# Activation volume from the pressure dependence of a rate constant

A reaction in dilute solution passes through an activated complex ‡, formed from $m$ solute molecules ($i=1,\dots,m$) and $n$ solvent molecules. The following conventions hold throughout.

- The temperature $T$ is fixed, and activity coefficients are 1. The solvent has activity 1, with the pure liquid at the pressure $p$ of the solution as its standard state.
- $b_i$ is the molality and $c_i=\rho b_i$ the molarity at pressure $p$, where $\rho$ is the density of the solvent. Its isothermal compressibility is $\kappa_T=(\partial\ln\rho/\partial p)_T$.
- The solute standard state is the hypothetical ideal-dilute solution of molality $b^\circ$ at the same pressure $p$. Its chemical potential is $\mu_i^\circ(T,p)$.
- $P=p-p_0$ is the pressure above a reference pressure $p_0$.
- A logarithm of a dimensional quantity is taken after division by a fixed unit.

## Problem 1. The slope on the molality scale

Let $r_b=k_b\prod_i b_i$ be the rate per mass of solvent. Use transition-state theory to find $(\partial\ln k_b/\partial p)_T$. Show that the mole-fraction scale gives the same slope.

**Solution.** Transition-state theory sets the rate equal to a frequency times the molality of activated complexes in quasi-equilibrium with the reactants:

$$r_b=\gamma\,\frac{k_BT}{h}\,b_\ddagger,\qquad \frac{b_\ddagger}{b^\circ}=e^{-\Delta G^\ddagger/RT}\prod_{i=1}^m\frac{b_i}{b^\circ}.$$

The motion along the reaction coordinate has been factored out of $\mu_\ddagger^\circ$. The factor $\gamma$ contains the transmission coefficient and statistical factors, and is taken to be independent of pressure. The Gibbs energy of activation is

$$\Delta G^\ddagger=\mu_\ddagger^\circ-\sum_{i=1}^m\mu_i^\circ-n\mu_s^*,$$

with $\mu_s^*$ the chemical potential of the pure solvent. Hence

$$k_b=\gamma\,\frac{k_BT}{h}\,(b^\circ)^{1-m}e^{-\Delta G^\ddagger/RT}.$$

At fixed temperature only the exponent varies with pressure. Since $(\partial\mu/\partial p)_T$ is a partial molar volume,

$$\left(\frac{\partial\Delta G^\ddagger}{\partial p}\right)_T=\Delta V^\ddagger=V_\ddagger-\sum_{i=1}^mV_i-nV_s^*.$$

Here $V_\ddagger$ and $V_i$ are partial molar volumes at infinite dilution, and $V_s^*$ is the molar volume of the solvent. Therefore

$$\boxed{\left(\frac{\partial\ln k_b}{\partial p}\right)_T=-\frac{\Delta V^\ddagger}{RT}}$$

In the dilute limit the mole fraction is $x_i=M_sb_i$, with $M_s$ the molar mass of the solvent. The rate per amount of solvent is $M_sr_b$, so $k_x=M_s^{1-m}k_b$. The factor $M_s^{1-m}$ does not depend on pressure, and $k_x$ has the same slope.

## Problem 2. The slope on the molarity scale

Let $r_c=k_c\prod_i c_i$ be the rate per volume, with each $c_i$ taken at the pressure of the reaction. Find $(\partial\ln k_c/\partial p)_T$, and confirm it from the standard chemical potentials.

**Solution.** A volume holds a mass $\rho$ of solvent per unit volume, so $r_c=\rho r_b$. Inserting both rate laws gives

$$k_c\,\rho^m\prod_i b_i=\rho\,k_b\prod_i b_i\quad\Rightarrow\quad k_c=\rho^{1-m}k_b.$$

The logarithmic derivative is

$$\boxed{\left(\frac{\partial\ln k_c}{\partial p}\right)_T=-\frac{\Delta V^\ddagger}{RT}-(m-1)\kappa_T}$$

For the second route, insert $b_i=c_i/\rho$ into the chemical potential:

$$\mu_i=\mu_i^\circ+RT\ln\frac{c^\circ}{\rho b^\circ}+RT\ln\frac{c_i}{c^\circ}.$$

The first two terms form the standard potential on the molarity scale. Its pressure derivative is $V_i-RT\kappa_T$. The activated complex contributes one such shift and the reactants $m$ of them with the opposite sign. The apparent activation volume is thus

$$-RT\left(\frac{\partial\ln k_c}{\partial p}\right)_T=\Delta V^\ddagger+(m-1)RT\kappa_T,$$

in agreement with the boxed result. For $m=1$ the two scales give the same rate constant.

## Problem 3. The compressibility of activation

Define the compressibility of activation as

$$\Delta\beta^\ddagger=-\left(\frac{\partial\Delta V^\ddagger}{\partial p}\right)_T$$

and take it as constant over the pressure range. Find $\ln k(P)$ on the molality scale. Which activation volume follows from the straight line through the points at $P=0$ and $P=2\delta$?

**Solution.** With $\Delta V_0^\ddagger$ the activation volume at $P=0$, the definition integrates to

$$\Delta V^\ddagger(P)=\Delta V_0^\ddagger-\Delta\beta^\ddagger P.$$

Integrating the slope from Problem 1 then gives

$$\boxed{\ln\frac{k(P)}{k(0)}=-\frac{\Delta V_0^\ddagger}{RT}P+\frac{\Delta\beta^\ddagger}{2RT}P^2}$$

The quadratic coefficient, multiplied by $2RT$, is the compressibility of activation. The straight line through the two end points yields

$$-\frac{RT}{2\delta}\ln\frac{k(2\delta)}{k(0)}=\Delta V_0^\ddagger-\Delta\beta^\ddagger\delta=\Delta V^\ddagger(\delta).$$

The end points therefore give the activation volume at the middle of the pressure interval, not at its start.

## Problem 4. Three readings and their uncertainties

Rate constants $k_0,k_1,k_2$ are read at $P=0,\delta,2\delta$. Solve for $\Delta V_0^\ddagger$ and $\Delta\beta^\ddagger$. Propagate independent relative standard uncertainties $\sigma$ of the three readings to first order in $\sigma$.

**Solution.** Put $y_1=\ln(k_1/k_0)$ and $y_2=\ln(k_2/k_0)$, and write $\ln(k/k_0)=aP+qP^2$. Then

$$y_1=a\delta+q\delta^2,\qquad y_2=2a\delta+4q\delta^2.$$

The combination $4y_1-y_2=2a\delta$ removes $q$, and $y_2-2y_1=2q\delta^2$ removes $a$. Comparison with Problem 3, where $a=-\Delta V_0^\ddagger/RT$ and $q=\Delta\beta^\ddagger/2RT$, gives

$$\Delta V_0^\ddagger=-RT\,\frac{4y_1-y_2}{2\delta},\qquad \Delta\beta^\ddagger=RT\,\frac{y_2-2y_1}{\delta^2}.$$

In terms of the separate logarithms,

$$4y_1-y_2=-3\ln k_0+4\ln k_1-\ln k_2,$$

$$y_2-2y_1=\ln k_0-2\ln k_1+\ln k_2.$$

To first order each $\ln k_j$ has the standard uncertainty $\sigma$. Adding the independent contributions in quadrature,

$$u(\Delta V_0^\ddagger)=\frac{RT\sigma}{2\delta}\sqrt{3^2+4^2+1^2},\qquad u(\Delta\beta^\ddagger)=\frac{RT\sigma}{\delta^2}\sqrt6.$$

The midpoint value $\Delta V^\ddagger(\delta)=-RTy_2/2\delta$ contains two logarithms, so that

$$u\big(\Delta V^\ddagger(\delta)\big)=\frac{RT\sigma}{2\delta}\sqrt2.$$

## Problem 5. The solvent as a reactant

Consider water exchange on $\mathrm{Mn(H_2O)_6^{2+}}$ in a model with associative activation:

$$\mathrm{Mn(H_2O)_6^{2+}+H_2O\rightleftharpoons[Mn(H_2O)_7^{2+}]^\ddagger}.$$

The first-order constant $k$ counts the exchange of one designated coordinated water per complex. Which value of $m$ applies, and which volumes enter $\Delta V^\ddagger$? What changes if the rate constant is written as $k'=k/c_w$, with $c_w$ the molarity of water?

**Solution.** The rate law contains one solute, the hexaaqua ion, so $m=1$. One solvent molecule enters the activated complex, so $n=1$. By Problem 2 the constant $k$ is the same on the molality and molarity scales, and

$$\left(\frac{\partial\ln k}{\partial p}\right)_T=-\frac{\Delta V^\ddagger}{RT},\qquad \Delta V^\ddagger=V_\ddagger-V_{\rm Mn}-V_w^*.$$

The volume of the entering water is subtracted even though its concentration is absent from the rate law. Counting the exchange of any of the six waters multiplies $k$ by 6 and leaves the slope unchanged.

A convention for single-ion volumes may shift each $V_i$ by an amount proportional to the ion's charge. The hexaaqua ion and the activated complex both carry the charge $2+$, so this shift cancels in $\Delta V^\ddagger$.

For the second-order constant, $c_w=\rho/M_w$, with $M_w$ the molar mass of water. Hence $k'=kM_w/\rho$ and

$$\left(\frac{\partial\ln k'}{\partial p}\right)_T=-\frac{\Delta V^\ddagger}{RT}-\kappa_T.$$

This is the molarity formula with $m=2$: water now counts as a reactant with a concentration of its own.

## Problem 6. Activation volume of the exchange on the manganese ion

The table contains invented readings of $k$ for the model of Problem 5 at $T=$ 298 K. The reference pressure is $p_0=$ 0.1 MPa.

| $P$ / MPa | $k$ / s⁻¹ |
|---|---|
| 0 | 2.00 × 10⁷ |
| 100 | 2.47 × 10⁷ |
| 200 | 2.99 × 10⁷ |

Each reading has an assumed independent relative standard uncertainty of 1 percent. The model solvent has, at $p_0$, an assumed density of 1.00 g/cm³ and an assumed compressibility of 4.5 × 10⁻⁴ MPa⁻¹. The mass of a water molecule is 18.0 amu.

Find (a) the activation volume and the compressibility of activation, (b) the change in partial molar volume from the hexaaqua ion to the activated complex, and (c) the apparent activation volume that $k'$ would give at $p_0$.

**Solution.** (a) The logarithms are $y_1=$ 0.2111 and $y_2=$ 0.4021, and $RT=$ 2478 J/mol. Since 1 J equals 1 cm³ MPa, the formulas of Problem 4 give

- $\Delta V_0^\ddagger=$ −5.48 cm³/mol, with standard uncertainty 0.63 cm³/mol;
- $\Delta\beta^\ddagger=$ −0.00496 cm³/(mol MPa), with standard uncertainty 0.00607 cm³/(mol MPa);
- $\Delta V^\ddagger(\delta)=$ −4.98 cm³/mol at the midpoint $P=$ 100 MPa, with standard uncertainty 0.18 cm³/mol.

The midpoint value is known to better than a tenth of its magnitude. The uncertainty of $\Delta\beta^\ddagger$ exceeds the magnitude of $\Delta\beta^\ddagger$ itself, so these readings do not settle the sign of the curvature at the level of one standard uncertainty.

The two outer curves lie closest together at the midpoint $P=$ 100 MPa and spread toward both ends of the interval. They enclose $\Delta V^\ddagger(P)=\Delta V_0^\ddagger-\Delta\beta^\ddagger P$ at $T=$ 298 K by one standard uncertainty on each side, propagated from the 1 percent uncertainty of each reading. The horizontal line at the midpoint value stays between them over the whole range, so an activation volume independent of pressure is compatible with the readings at this level.

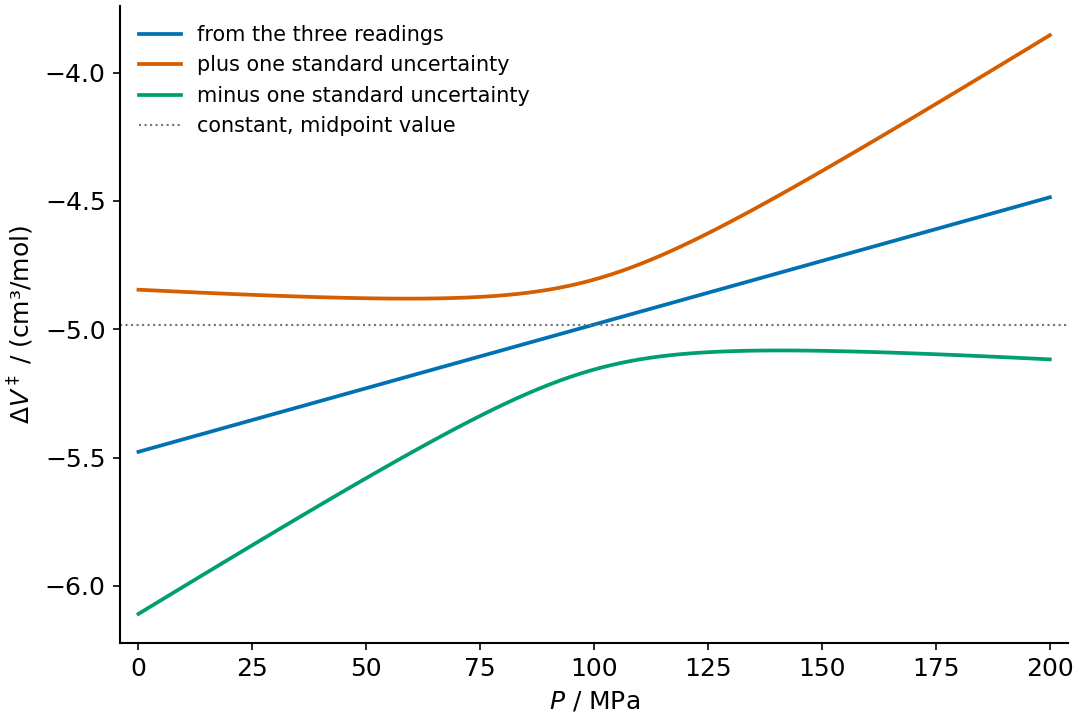

(b) The molar volume of the model solvent is $V_w^*=M_w/\rho=$ 18.0 cm³/mol. From Problem 5,

$$V_\ddagger-V_{\rm Mn}=\Delta V_0^\ddagger+V_w^*,$$

which equals 12.5 cm³/mol. The partial molar volume of the solute rises when the seventh water is taken up, but by less than the molar volume of the liquid water. The total volume falls, $\Delta V_0^\ddagger$ is negative, and pressure accelerates the exchange. The associative path is a premise of this reading of the volumes: it fixes $n=1$ and thereby the term $V_w^*$.

(c) The second-order constant gives

$$-RT\left(\frac{\partial\ln k'}{\partial p}\right)_T=\Delta V_0^\ddagger+RT\kappa_T,$$

which equals −4.36 cm³/mol. The shift of 1.11 cm³/mol comes from the compression of the solvent and must be subtracted from the apparent value to recover $\Delta V_0^\ddagger$.